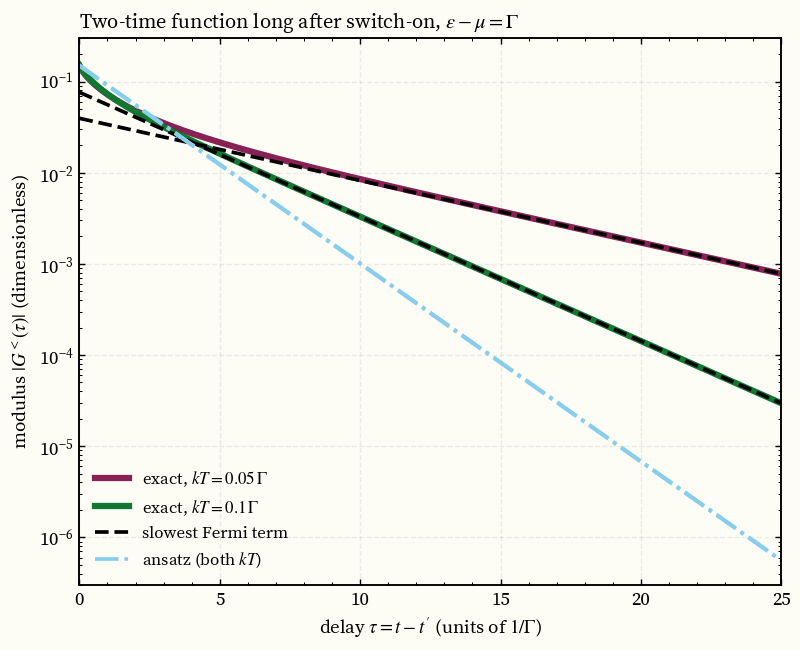

The late slope of each solid curve measures how fast a correlation fades in time. The level's spectral density at the Fermi energy belongs to a measurement in energy. One line on this plot connects them.

**Setting.** A single level of energy $\varepsilon$, without interactions, exchanges electrons with a wide-band lead of chemical potential $\mu$ and temperature $T$. Its emptying rate is $\Gamma$, and $\hbar=1$. With $c$ removing an electron from the level, $G^<(t,t')=i\langle c^\dagger(t')c(t)\rangle$. Long after switch-on it depends only on the delay $\tau=t-t'$:

$$G^<(\tau)=i\int\frac{d\omega}{2\pi}\,A(\omega)f(\omega)e^{-i\omega\tau},\qquad A(\omega)=\frac{\Gamma}{(\omega-\varepsilon)^2+\Gamma^2/4},$$

where $f$ is the Fermi function and $A$ the spectral density.

**Derivation.** For $\tau>0$, close the contour in the lower half-plane. The pole of $A$ gives a term decaying at the rate $\Gamma/2$. The poles of $f$ lie at $\mu-i(2m+1)\pi kT$, with $m=0,1,2,\dots$ and residue $-kT$. If $\pi kT<\Gamma/2$, the pole with $m=0$ outlives all others, so at long delay

$$|G^<(\tau)|\simeq C\,e^{-\kappa\tau},\qquad \kappa=\pi kT,\qquad C=kT\,|A(\mu-i\kappa)|.$$

Divide $C$ by $\kappa$, and the explicit factor $kT$ cancels. When $\kappa$ is small compared with the distance from $\mu$ to the pole of $A$,

$$\boxed{\frac{C}{\kappa}\simeq\frac{A(\mu)}{\pi}}$$

An intercept and a slope, both taken in time, give the spectral density at one energy. No thermometer is needed.

**Test.** Here $\varepsilon-\mu=\Gamma$, so $A(\mu)=1/(1.25\,\Gamma)=0.80/\Gamma$, and the ratio should be near $0.255/\Gamma$.

The solid curves contain all the poles. At long delay each runs into a dashed line, which continues its tail back to $\tau=0$. Follow the shallower dashed line: it starts near $0.04$ and ends near $8\times10^{-4}$ at $\tau=25/\Gamma$. Hence

$$\kappa\approx\frac{\ln(0.04/0.0008)}{25}\,\Gamma\approx0.156\,\Gamma,\qquad \frac{C}{\kappa}\approx\frac{0.04}{0.156\,\Gamma}\approx0.26/\Gamma.$$

Now read the two ends of the steeper dashed line and repeat the division. Intercept and slope have both changed greatly, but their ratio has barely moved. Keeping $\kappa$ inside $A$ predicts $0.243/\Gamma$ for this line, a shift about as small as the reading error.

The left edge also separates two kinds of spectral information. The solid curves start almost together, because their value at $\tau=0$ is the occupation, an integral over all filled energies. The dashed lines start well apart: their intercepts come from the Fermi edge alone, and grow with its thermal width. The light-blue ansatz multiplies the occupation by the level's own decay, $e^{-\Gamma\tau/2}$. It has no term from the Fermi edge, so its late slope carries no information about $T$.